# Margin notes on the Debye–Waller limit of Antončík and Brooks–Yu

**1. Beside the exponent: why a six.** Let each ion carry its potential rigidly and vibrate harmonically and isotropically, with three-dimensional mean square displacement $\langle u^2\rangle$. A displaced ion multiplies its form factor by $e^{-i\mathbf G\cdot\mathbf u}$. For a Gaussian variable,

$$\langle e^{-i\mathbf G\cdot\mathbf u}\rangle=e^{-\langle(\mathbf G\cdot\mathbf u)^2\rangle/2},\qquad \langle(\mathbf G\cdot\mathbf u)^2\rangle=\tfrac13G^2\langle u^2\rangle ,$$

so the averaged form factor is $V(G)\,e^{-G^2\langle u^2\rangle/6}$. The two halves of the six are the Gaussian 2 and the isotropic 3.

If two plane waves of equal kinetic energy are coupled by a single coefficient $V_G$, the gap is $2|V_G|$. At fixed lattice constant it obeys

$$\frac{dE_g}{dT}=-E_g\,\frac{G^2}{6}\,\frac{d\langle u^2\rangle}{dT},$$

with $E_g$ on the right taken at the same temperature $T$. Notes 5 to 8 replace this law for a gap that depends on several form factors.

**2. Beside "all orders": all orders of what?** Split the Hamiltonian for frozen displacements into its thermal average and a remainder, $H=\bar H+\delta H$ with $\langle\delta H\rangle=0$. For a nondegenerate level, second-order perturbation theory gives

$$\langle E_n\rangle=\bar E_n+\sum_{m\ne n}\frac{\langle|\delta H_{nm}|^2\rangle}{\bar E_n-\bar E_m}+\dots$$

The level $\bar E_n$ of the averaged crystal contains every power of $\langle u^2\rangle$ that enters through the damped form factors. The sum is the Fan term. Since $\delta H$ starts linearly in $u$, the sum starts at order $\langle u^2\rangle$, the same order as the first Debye–Waller shift. The limit studied here keeps $\bar E_n$ and drops the sum. Its slopes are therefore the Debye–Waller part of a slope.

**3. Beside the variables: dimensional analysis.** Write $g=(2\pi/a)^2$, $G^2=ng$ and

$$\varepsilon=\frac{\hbar^2g}{2m_e},\qquad w=\frac{g\langle u^2\rangle}{6},\qquad V_n=v_n e^{-nw},$$

where $v_n$ is the form factor of the static lattice. Diamond-structure germanium is modelled with $n=3,8,11$; all other form factors and spin-orbit coupling are set to zero. Four energies and one pure number then remain, so

$$\frac{E_g}{\varepsilon}=F\!\left(\frac{v_3}{\varepsilon},\frac{v_8}{\varepsilon},\frac{v_{11}}{\varepsilon};\,w\right).$$

Temperature and ionic mass enter through $w$ alone. For a Debye spectrum with three modes per atom and cutoff $k_B\Theta$, each mode contributes $\hbar(n_\omega+\tfrac12)/(M\omega)$ to the sum over modes per atom, where $n_\omega$ is the Bose occupation. Integration over the density $9\omega^2/\omega_D^3$ per atom, with $\hbar\omega_D=k_B\Theta$, gives

$$\langle u^2\rangle=\frac{9\hbar^2}{Mk_B\Theta}\,\phi(t),\qquad \phi(t)=\frac14+t^2\!\int_0^{1/t}\!\frac{x\,dx}{e^x-1},\qquad t=\frac T\Theta .$$

Hence

$$w=\eta\,\phi(t),\qquad \eta=\frac{3m_e}{M}\,\frac{\varepsilon}{k_B\Theta}.$$

**4. Beside "linear in T": the two thermal regimes.** For small $t$, extend the integral to infinity and subtract its tail. For large $t$, expand the integrand as $1-x/2+x^2/12-\dots$. The results are

$$\phi=\frac14+\frac{\pi^2t^2}{6}-(t+t^2)e^{-1/t}+\dots\quad(t\to0),\qquad \phi=t+\frac1{36t}+\dots\quad(t\to\infty).$$

The zero-point constant $1/4$ cancels in the second form, which is why the classical line passes through the origin.

There are two crossovers, one for the value and one for the slope:

- The constant $1/4$ meets the line $t$ at $T=\Theta/4$.
- The low-temperature slope $\pi^2t/3$ meets the classical slope 1 at $T=3\Theta/\pi^2$.

With $\Theta=$ 373 K (compiled value, Råsander 2015) they lie at 93.2 K and 113 K. At the first crossover the full function is $\phi=$ 0.347, against the common asymptotic value $1/4$.

The mass scaling follows. At fixed force constants $\Theta\propto M^{-1/2}$, so $\eta\propto M^{-1/2}$. The zero-point part of $w$ scales as $M^{-1/2}$, the classical part $\eta t$ is independent of $M$, and its first correction scales as $1/(MT)$.

**5. Beside the germanium gap: a closed form.** Put the origin midway between the two atoms of the cell. The crystal potential coefficient for $\mathbf G=(2\pi/a)(h,k,l)$ is then $V_n\cos[\pi(h+k+l)/4]$. At $\Gamma$ keep the fifteen waves $\{000\}$, $\{111\}$, $\{200\}$.

Label the $\{111\}$ waves by signs $s=(s_1,s_2,s_3)$ with $\sigma_s=\mathrm{sgn}(s_1+s_2+s_3)$, and the $\{200\}$ waves by axis $i$ and sign $r$. The matrix elements between them are

- $\sigma_s\sigma_{s'}V_8$ between $\{111\}$ waves that differ in two signs;
- $rr'V_8$ between $\{200\}$ waves on different axes;
- $r\sigma_s/\sqrt2$ times $V_3$ if $s_i=r$, or times $V_{11}$ if $s_i=-r$, between the two sets.

The odd singlet $\Gamma_{2'}$ is built from $\sum_s\sigma_s|s\rangle/\sqrt8$ and $\sum_{i,r}r|i,r\rangle/\sqrt6$. Each partner of the triplet $\Gamma_{25'}$ is built from $\sum_s\sigma_ss_i|s\rangle/\sqrt8$ and $\sum_r|i,r\rangle/\sqrt2$. The blocks are

$$\Gamma_{2'}:\begin{pmatrix}3\varepsilon+3V_8&\sqrt6(V_3+V_{11})\\ \sqrt6(V_3+V_{11})&4\varepsilon+4V_8\end{pmatrix},\qquad
\Gamma_{25'}:\begin{pmatrix}3\varepsilon-V_8&\sqrt2(V_3-V_{11})\\ \sqrt2(V_3-V_{11})&4\varepsilon\end{pmatrix}.$$

Both have the same half-splitting $D=(\varepsilon+V_8)/2$. The difference of the lower roots, $\Gamma_{2'}$ minus $\Gamma_{25'}$, is the signed direct gap

$$E_g=4V_8+R_v-R_c,$$

$$R_v=\sqrt{D^2+2(V_3-V_{11})^2},\qquad R_c=\sqrt{D^2+6(V_3+V_{11})^2}.$$

**6. Beside the parameters: fixing the model.** The assumed lattice constant is $a=$ 5.6 Å, which gives $\varepsilon=$ 4.80 eV. The assumed static form factors are $v_3=$ −3.1 eV and $v_{11}=$ 0.8 eV. The atomic mass is 72.63 amu.

The remaining form factor is fixed by requiring $E_g=$ 0.8 eV (compiled room-temperature direct gap, Waroquiers 2013), with room temperature taken as 300 K. This gives $v_8=$ 0.248 eV and a static gap $E_0=$ 0.884 eV. With these values the four lowest levels of the fifteen-wave matrix are a singlet and the triplet $\Gamma_{25'}$, and the fifth is $\Gamma_{2'}$. The shifts and slopes below are results of this model.

**7. Beside "nearly free": weak and strong potentials.** Multiply all static form factors by $\lambda$. For small $\lambda$ the square roots expand about $D=\varepsilon/2$:

$$E_g=4V_8-\frac4\varepsilon\left(V_3^2+4V_3V_{11}+V_{11}^2\right)+O(\lambda^3).$$

If $v_8\neq0$, the leading gap decays as $e^{-8w}$. The weak-potential gap therefore follows the two-wave law with $n=8$, although $V_3$ may be the largest coefficient.

For large $\lambda$ the kinetic energy is the small quantity. With $\rho_v$ and $\rho_c$ the values of $R_v$ and $R_c$ at $\varepsilon=0$,

$$E_g=4V_8+\rho_v-\rho_c+\frac{\varepsilon V_8}{4}\left(\frac1{\rho_v}-\frac1{\rho_c}\right)+O(\lambda^{-1}).$$

The crossovers lie where an off-diagonal element equals $D$, which is also where the binomial series of that square root stops converging. On the static lattice, for positive denominators,

$$\lambda_c=\frac{\varepsilon}{2\sqrt6\,|v_3+v_{11}|-v_8},\qquad \lambda_v=\frac{\varepsilon}{2\sqrt2\,|v_3-v_{11}|-v_8}.$$

The model has $\lambda_c=$ 0.435 and $\lambda_v=$ 0.445. Its own $\lambda=1$ lies above both, on the strong-mixing side.

**8. Beside the prefactor: which $G^2$ belongs to the gap?** For small $w$, $E_g=E_0-Sw+\tfrac12Cw^2+\dots$, with

$$S=\sum_n n\,v_n\frac{\partial E_g}{\partial v_n}.$$

The derivatives, evaluated at $w=0$, are

$$\frac{\partial E_g}{\partial v_8}=4+\frac D2\left(\frac1{R_v}-\frac1{R_c}\right),$$

$$\frac{\partial E_g}{\partial v_3}=\frac{2(v_3-v_{11})}{R_v}-\frac{6(v_3+v_{11})}{R_c},\qquad
\frac{\partial E_g}{\partial v_{11}}=-\frac{2(v_3-v_{11})}{R_v}-\frac{6(v_3+v_{11})}{R_c}.$$

The gap is homogeneous of degree one in $\varepsilon,v_3,v_8,v_{11}$. By Euler's theorem the shares $q_n=(v_n/E_0)\,\partial E_g/\partial v_n$, together with the kinetic share $q_0=(\varepsilon/E_0)\,\partial E_g/\partial\varepsilon$, add up to 1. The effective index

$$n_{\rm eff}=\frac S{E_0}=3q_3+8q_8+11q_{11}$$

is thus a weighted mean of $0,3,8,11$. It stays between 0 and 11 if no share is negative.

| $n$ | share $q_n$ | $n\,q_n$ |
|---|---|---|
| 0 (kinetic) | 0.0197 | 0 |
| 3 | −3.33 | −9.99 |
| 8 | 1.12 | 8.98 |
| 11 | 3.19 | 35.1 |

Here $q_3$ is negative: damping $V_3$ alone would widen the gap. The result is $n_{\rm eff}=$ 34.1, above the largest index in the potential. The gap is a difference of larger energies, and damping disturbs their cancellation.

**9. Beside the exponential: small and large displacement.** The quadratic term equals the linear one in size at $w_2=2S/|C|$. For large $w$ and $v_3\neq0$, inserting $V_n=v_ne^{-nw}$ into the weak-potential expansion gives

$$E_g=-\frac{4v_3^2}{\varepsilon}e^{-6w}+4v_8e^{-8w}+O(e^{-12w}).$$

The limit is approached from below zero, so a gap that is positive at $w=0$ must change sign at some $w_0$. The two levels then exchange order. A single exponential $E_0e^{-nw}$ cannot do this. The large-$w$ form sets in beyond the point where the conduction coupling $\sqrt6\,|V_3|$ has fallen to $\varepsilon/2$:

$$w_\infty=\frac13\ln\frac{2\sqrt6\,|v_3|}{\varepsilon}.$$

| point on the $w$ axis | value |
|---|---|
| zero-point motion, $\eta/4$ | 8.45 × 10⁻⁴ |
| $T=$ 300 K | 0.00283 |
| sign change, $w_0$ | 0.0373 |
| quadratic equals linear, $w_2$ | 0.153 |
| onset of the large-$w$ form, $w_\infty$ | 0.384 |

At 300 K the quadratic term is 1.9 percent of the linear one. With the classical law $w=\eta T/\Theta$, the sign change corresponds to 4120 K for a model crystal that stays harmonic at fixed $a$ and $\Theta$.

How does the gap get from its positive static value to a limit approached from below zero? The plot shows the closed form against $w$ at fixed $a=$ 5.6 Å, $v_3=$ −3.1 eV, $v_8=$ 0.248 eV and $v_{11}=$ 0.8 eV, together with the single exponential $E_0e^{-n_{\rm eff}w}$ that has the same initial value and slope. The closed form changes sign at $w_0$, passes through a minimum and returns towards zero from below, while the exponential stays positive.

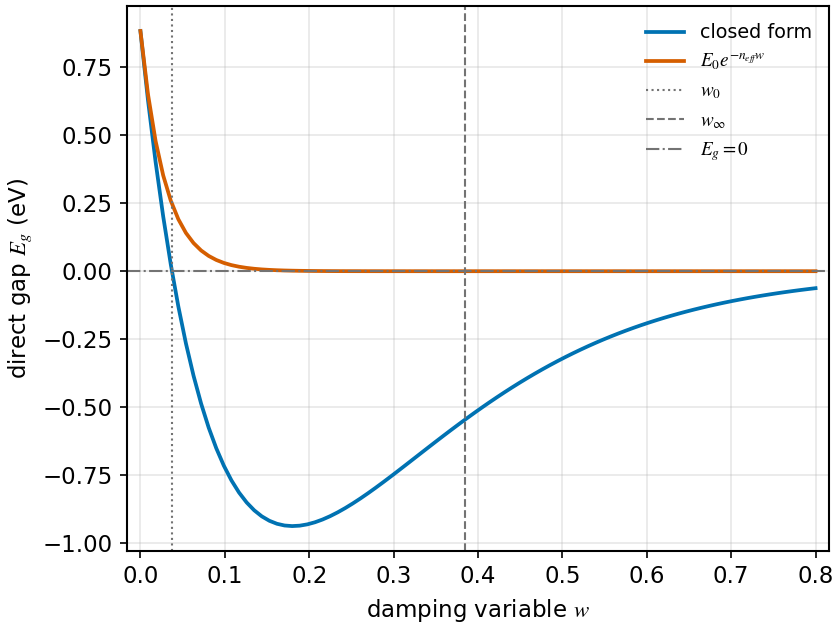

**10. Beside the slope: numbers at room temperature.** At 300 K the Debye model gives $\langle u^2\rangle=$ 0.0135 Å$^2$ and $\phi'=$ 0.959, where

$$\phi'(t)=2t\int_0^{1/t}\frac{x\,dx}{e^x-1}-\frac{1}{t\,(e^{1/t}-1)}.$$

The high-temperature expansion $1-1/(36t^2)$ gives 0.957 for the same slope. The chain rule yields

$$\frac{dE_g}{dT}=\frac{\eta\,\phi'(t)}{\Theta}\,\frac{dE_g}{dw}=\text{ }$$

−0.252 meV/K. The two-wave law of note 1 with $n=3$ and the same gap would give −0.0209 meV/K, which is smaller in magnitude.

The zero-point shift is $-S\eta/4=$ −25.4 meV to first order in $w$. The closed form gives −25.3 meV. Since $\eta\propto M^{-1/2}$, the first-order shift implies a mass derivative at $T=0$ of

$$\frac{\partial E_g}{\partial M}=\frac{S\eta}{8M},$$

which is 0.175 meV per atomic mass unit. It is positive: heavier ions move less and leave the form factors less damped.